Dear colleague,

If you spray a leak with tracer gas for too short a time, the chamber has not yet filled to its steady tracer pressure and the leak reads low. The problems below derive how low, how long you must spray for a chosen accuracy, and how two readings can replace a long spray. The last one treats your load lock.

These are the premises and conventions.

- The chamber has volume $V$ and constant temperature. The tracer is an ideal gas whose partial pressure $p$ is uniform in the chamber.
- Gas flow is counted as throughput, pressure times volume per time, at the chamber temperature.
- While the leak is sprayed it admits the constant tracer throughput $Q$. Otherwise it admits none. The flow starts and stops with the spray.
- The walls and the pumping line store no tracer, and no tracer comes back from the pump.
- The detector reports, without delay, the tracer throughput $Q_{\rm meas}$ that leaves the chamber. It reads zero without tracer.
- The spray starts at time $t=0$ and lasts for $t_s$. Unless a problem says otherwise, the chamber is free of tracer at $t=0$.

## Problem 1. Which pumping speed counts?

A pump removes tracer with speed $S_p$ at its own inlet. A line of conductance $C$ joins it to the chamber. Both are constants for the tracer. Find the effective speed $S$ at the chamber port, defined by $Q_{\rm meas}=Sp$.

**Solution.** Let $p_i$ be the tracer pressure at the pump inlet. The line stores no tracer, so the same throughput passes through the line and into the pump:

$$Q_{\rm meas}=C(p-p_i)=S_p\,p_i .$$

The second equality gives $p_i=Cp/(C+S_p)$. Inserting this into $S_p\,p_i$ yields

$$Q_{\rm meas}=\frac{S_pC}{S_p+C}\,p,\qquad S=\frac{S_pC}{S_p+C}.$$

Each of the factors $C/(S_p+C)$ and $S_p/(S_p+C)$ is smaller than 1, so $S$ is smaller than both $S_p$ and $C$. From here on, $S$ means this effective tracer speed at the port.

## Problem 2. What does the chamber do with the tracer?

Set up the equation for $p(t)$ during the spray, and rewrite it as an equation for the reading.

**Solution.** The chamber holds $N=pV/(k_BT)$ tracer molecules. The leak brings in $Q/(k_BT)$ molecules per time, and the pump takes out $Sp/(k_BT)$. The difference is the rate of change of $N$. Since $V$ and $T$ are constant, the factor $1/(k_BT)$ cancels:

$$V\frac{dp}{dt}=Q-Sp .$$

Multiply by $S/V$ and use $Q_{\rm meas}=Sp$. With the time constant $\tau=V/S$ this becomes

$$\tau\,\frac{dQ_{\rm meas}}{dt}=Q-Q_{\rm meas}.$$

The reading stops changing when $Q_{\rm meas}=Q$. The steady reading is therefore the leak's tracer throughput, whatever the values of $V$ and $S$. These two quantities set the time scale through their ratio.

## Problem 3. How does the reading rise?

Solve the equation for a chamber that is free of tracer at $t=0$. Then find the initial slope and an upper bound for the reading after a short spray.

**Solution.** Let $D=Q-Q_{\rm meas}$ be the amount by which the reading falls short. Because $Q$ is constant, $dD/dt=-dQ_{\rm meas}/dt=-D/\tau$, so $D$ decays exponentially. It starts at $D(0)=Q$, which gives $D=Q\,e^{-t/\tau}$. At the end of the spray

$$\frac{Q_{\rm meas}(t_s)}{Q}=1-e^{-t_s/\tau}=1-e^{-St_s/V}.$$

This is the response formula. Its slope at $t=0$ is $Q/\tau$.

For the bound, use $e^{-x}>1-x$, which holds for every $x>0$. It gives $1-e^{-x}<x$, and hence

$$Q_{\rm meas}(t_s)<Q\,\frac{St_s}{V}.$$

A spray that lasts a tenth of $\tau$ thus shows you less than a tenth of the leak.

## Problem 4. How long must you spray?

You want the fractional reading error to stay below $\varepsilon$, with $0<\varepsilon<1$.

(a) Find the condition on $t_s$.

(b) What does a tenfold smaller error cost?

(c) Suppose you set $t_s$ at the limit found in (a), but with a wrong speed $S'$ in place of the true $S$. What error do you get?

**Solution.** (a) The fractional error is the shortfall divided by the true value:

$$\frac{Q-Q_{\rm meas}(t_s)}{Q}=e^{-St_s/V}.$$

We require $e^{-St_s/V}<\varepsilon$. The logarithm is an increasing function, so this is equivalent to $-St_s/V<\ln\varepsilon$. Multiplication by $-V/S$ reverses the inequality:

$$t_s>\frac{V}{S}\,\ln\frac1\varepsilon .$$

The condition is both necessary and sufficient under the stated premises. The leak rate $Q$ has dropped out, so a small leak needs the same spray time as a large one.

(b) Replacing $\varepsilon$ by $\varepsilon/10$ adds $\tau\ln 10$ to the limit, whatever the value of $\varepsilon$ you started from.

(c) The chosen time is $t_s=(V/S')\ln(1/\varepsilon)$. The true error is then

$$e^{-St_s/V}=e^{-(S/S')\ln(1/\varepsilon)}=\varepsilon^{\,S/S'} .$$

If $S'$ is too large, the exponent is below 1 and the error exceeds $\varepsilon$. Problem 1 shows one way to make this mistake: using the speed at the pump inlet for the speed at the port.

## Problem 5. Where is the missing gas?

The leak admits the tracer amount $Qt_s$ during the spray, counted as pressure times volume. Find how much of it the detector has not yet seen when the spray ends, and show that it sees all of it later.

**Solution.** The amount seen during the spray is

$$\int_0^{t_s}Q\left(1-e^{-t/\tau}\right)dt=Qt_s-Q\tau\left(1-e^{-t_s/\tau}\right).$$

The missing amount is therefore $Q\tau(1-e^{-t_s/\tau})$. Compare this with the chamber content, $Vp(t_s)=(V/S)\,Q_{\rm meas}(t_s)$. The two are equal, so the missing gas is in the chamber.

After the spray the balance of Problem 2 holds with $Q=0$. At a time $w$ after its end the reading is

$$Q_{\rm meas}(t_s+w)=Q\left(1-e^{-t_s/\tau}\right)e^{-w/\tau}.$$

Its integral over $w$ from zero to infinity is $Q\tau(1-e^{-t_s/\tau})$, which is the missing amount. The total area under the reading is thus

$$\int_0^\infty Q_{\rm meas}\,dt=Q\,t_s ,$$

independent of $V$ and $S$. The reading rises during the spray and falls after it, so the value at the end of the spray is the peak. A short spray lowers the ratio of peak to $Q$, while the area per spray time stays equal to $Q$.

## Problem 6. Does faster pumping give a larger signal?

Suppose you have a second detector, which reports the tracer partial pressure $p$ in the chamber. Keep $Q$, $V$ and $t_s$ fixed and raise $S$. What happens to each signal at the end of the spray?

**Solution.** Put $x=St_s/V$. The throughput reading is $Q(1-e^{-x})$, which increases with $x$ and therefore with $S$. The pressure reading is

$$p(t_s)=\frac{Q}{S}\left(1-e^{-x}\right)=\frac{Qt_s}{V}\,g(x),\qquad g(x)=\frac{1-e^{-x}}{x}.$$

The derivative of $g$ is

$$g'(x)=\frac{(1+x)e^{-x}-1}{x^2}.$$

Because $e^x>1+x$ for $x>0$, the numerator is negative and $g$ decreases. Faster pumping raises the throughput signal and lowers the pressure signal.

The steady pressure is $Q/S$, so the pressure reading has reached the fraction $1-e^{-x}$ of its own steady value. The spray-time condition of Problem 4 thus holds for both detectors. If you throttle the pump to gain pressure signal, you pay with a longer spray for the same $\varepsilon$.

## Problem 7. How long must you wait before the next spot?

You have sprayed a leak $Q_1$ for the time $t_1$, starting with a clean chamber. The next spot is to be judged against an acceptance limit $Q_*$.

(a) How long must you wait until the leftover reading is below $Q_*$?

(b) Suppose the next spot has a leak $Q_2$, and you start its spray of length $t_2$ while the leftover reading is $L$. What is the fractional error?

**Solution.** (a) By Problem 5 the leftover reading after a pause $w$ is $Q_1(1-e^{-t_1/\tau})e^{-w/\tau}$. It is below $Q_*$ if

$$w>\tau\ln\frac{Q_1\left(1-e^{-t_1/\tau}\right)}{Q_*}.$$

If the argument of the logarithm is below 1, the right side is negative and no pause is needed. After such a pause a tight spot reads below $Q_*$ from the start of its spray, because the leftover continues to fall.

(b) The shortfall $D=Q_2-Q_{\rm meas}$ again obeys $dD/dt=-D/\tau$, now with the starting value $Q_2-L$. The fractional shortfall at the end of the spray is

$$\frac{Q_2-Q_{\rm meas}(t_2)}{Q_2}=\left(1-\frac{L}{Q_2}\right)e^{-t_2/\tau}.$$

For $L>Q_2$ it is negative, and the leak reads high. Its magnitude does not exceed that of a clean start as long as $L\le 2Q_2$. Within this range the condition of Problem 4 still guarantees an error below $\varepsilon$.

## Problem 8. Can two readings replace a long spray?

Start with a clean chamber and spray for $t_s$. Note the reading $R_1$ at the end of the spray. Wait for another $t_s$ without spraying, and note $R_2$.

(a) Find $Q$ and $\tau$ from the two readings.

(b) Each reading may be off by a fraction of at most $\eta$. To first order in $\eta$, how far off can $Q$ be?

(c) For $t_s=\tau\ln2$ and $\eta<1/3$, find the bounds without the first-order approximation.

**Solution.** (a) Let $a=e^{-t_s/\tau}$. Problems 3 and 5 give $R_1=Q(1-a)$ and $R_2=R_1a$. Hence $a=R_2/R_1$, and

$$Q=\frac{R_1}{1-R_2/R_1}=\frac{R_1^2}{R_1-R_2},\qquad \tau=\frac{t_s}{\ln(R_1/R_2)}.$$

You need neither $V$ nor $S$ to find $Q$.

(b) Differentiate $\ln Q=2\ln R_1-\ln(R_1-R_2)$:

$$\frac{\delta Q}{Q}=\frac{1-2a}{1-a}\,\frac{\delta R_1}{R_1}+\frac{a}{1-a}\,\frac{\delta R_2}{R_2}.$$

The largest magnitude occurs when both terms have the same sign:

$$\left|\frac{\delta Q}{Q}\right|_{\max}=\frac{|1-2a|+a}{1-a}\,\eta .$$

For $a\le 1/2$ the numerator is $1-a$, and the bound is $\eta$ itself. For $a>1/2$ the bound is $\eta\,(3a-1)/(1-a)$, which is larger than $\eta$. The shortest spray without first-order amplification of the reading error thus has $a=1/2$, that is, $t_s=\tau\ln2$.

(c) With $a=1/2$ the true readings are $Q/2$ and $Q/4$. Let the noted values be $(1+u)Q/2$ and $(1+v)Q/4$, where $|u|\le\eta$ and $|v|\le\eta$. The formula of (a) then returns the estimate

$$\frac{Q_{\rm est}}{Q}=\frac{(1+u)^2}{1+2u-v}.$$

The denominator is at least $1-3\eta>0$. The ratio increases with $v$, so its minimum lies at $v=-\eta$ and its maximum at $v=\eta$. The derivative with respect to $u$ has the sign of $u-v$.

At $v=-\eta$ the ratio therefore increases with $u$, and its minimum, at $u=-\eta$, is $1-\eta$. At $v=\eta$ it decreases with $u$, and its maximum, also at $u=-\eta$, is $(1-\eta)^2/(1-3\eta)$. Together,

$$1-\eta\;\le\;\frac{Q_{\rm est}}{Q}\;\le\;\frac{(1-\eta)^2}{1-3\eta}.$$

## Problem 9. Your load lock

The load lock has a volume of 20 L and is pumped at 5 L/s. Take this first as the effective tracer speed at the chamber port.

(a) Find the time constant and the spray times for fractional errors of 0.1, 0.05 and 0.01.

(b) What does a spray of 2 s show?

(c) You have sprayed a leak at the time limit for an error of 0.01. The leak is assumed to be 1000 times the acceptance limit. How long must you wait before the next spot?

(d) What do you gain with the two readings of Problem 8, if each has an assumed fractional error of at most 0.01?

(e) Suppose the stated speed belongs to the pump inlet instead, and the line has an assumed tracer conductance of 10 L/s. What changes, and how can you tell?

**Solution.** (a) The time constant is $\tau=V/S$ = 4 s. The condition $t_s>\tau\ln(1/\varepsilon)$ gives these limits:

| Fractional error $\varepsilon$ | Spray longer than (s) |
|---|---|
| 0.1 | 9.21 |
| 0.05 | 12.0 |
| 0.01 | 18.4 |

(b) The reading is the fraction $1-e^{-t_s/\tau}$ = 0.393 of the leak's throughput. The fractional error is 0.607. Dividing the reading by the first of these numbers recovers $Q$, provided $\tau$ is right.

(c) The spray has brought the reading to the fraction $1-\varepsilon$ of $Q_1$. Problem 7 then requires a pause longer than $\tau\ln[(1-\varepsilon)Q_1/Q_*]$ = 27.6 s. For this leak the pause is longer than the spray.

(d) Spray for $\tau\ln2$ = 2.77 s and wait equally long. The second reading is complete after 5.55 s, less than a third of the spray time for an error of 0.01. With the assumed reading error, the estimate lies between 0.990 and 1.0104 times the true $Q$.

(e) By Problem 1 the effective speed falls to 3.33 L/s, and the time constant rises to 6 s. An error below 0.01 now takes a spray longer than 27.6 s. If you kept the limit of 18.4 s from the table, the error would be 0.0464 instead of 0.01.

Part (e), the move of the stated speed from the chamber port to the pump inlet, is shown here as the fractional error $e^{-t_s/\tau}$ against spray time, with the volume fixed at 20 L, the stated speed at 5 L/s and the line conductance at 10 L/s. At the limit from the table, the line for the port meets the chosen error of 0.01, while the line for the pump inlet is still above it. The latter reaches the chosen error only at 27.6 s.

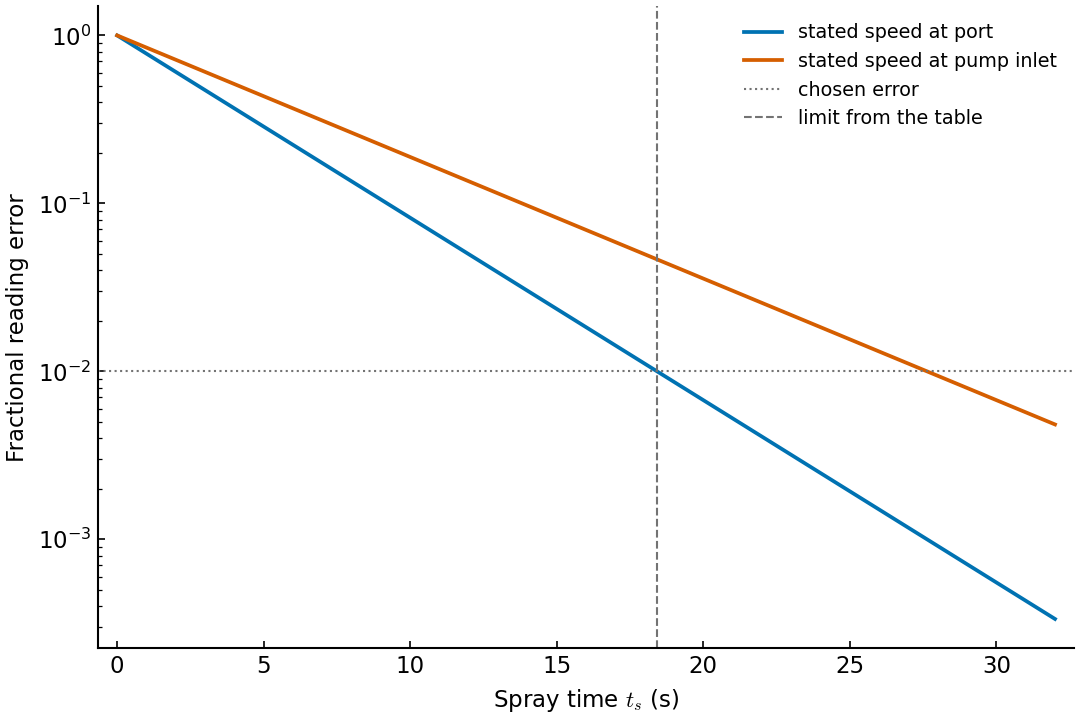

The decay after the spray tells the two cases apart. Wait 2.77 s after the end of the spray and divide the new reading by the peak. The ratio is 1/2 if the stated speed applies at the port, and 0.630 if it applies at the pump inlet behind the assumed line. In either case, put the time constant from this decay into $t_s>\tau\ln(1/\varepsilon)$, and the spray time will fit the speed your chamber has.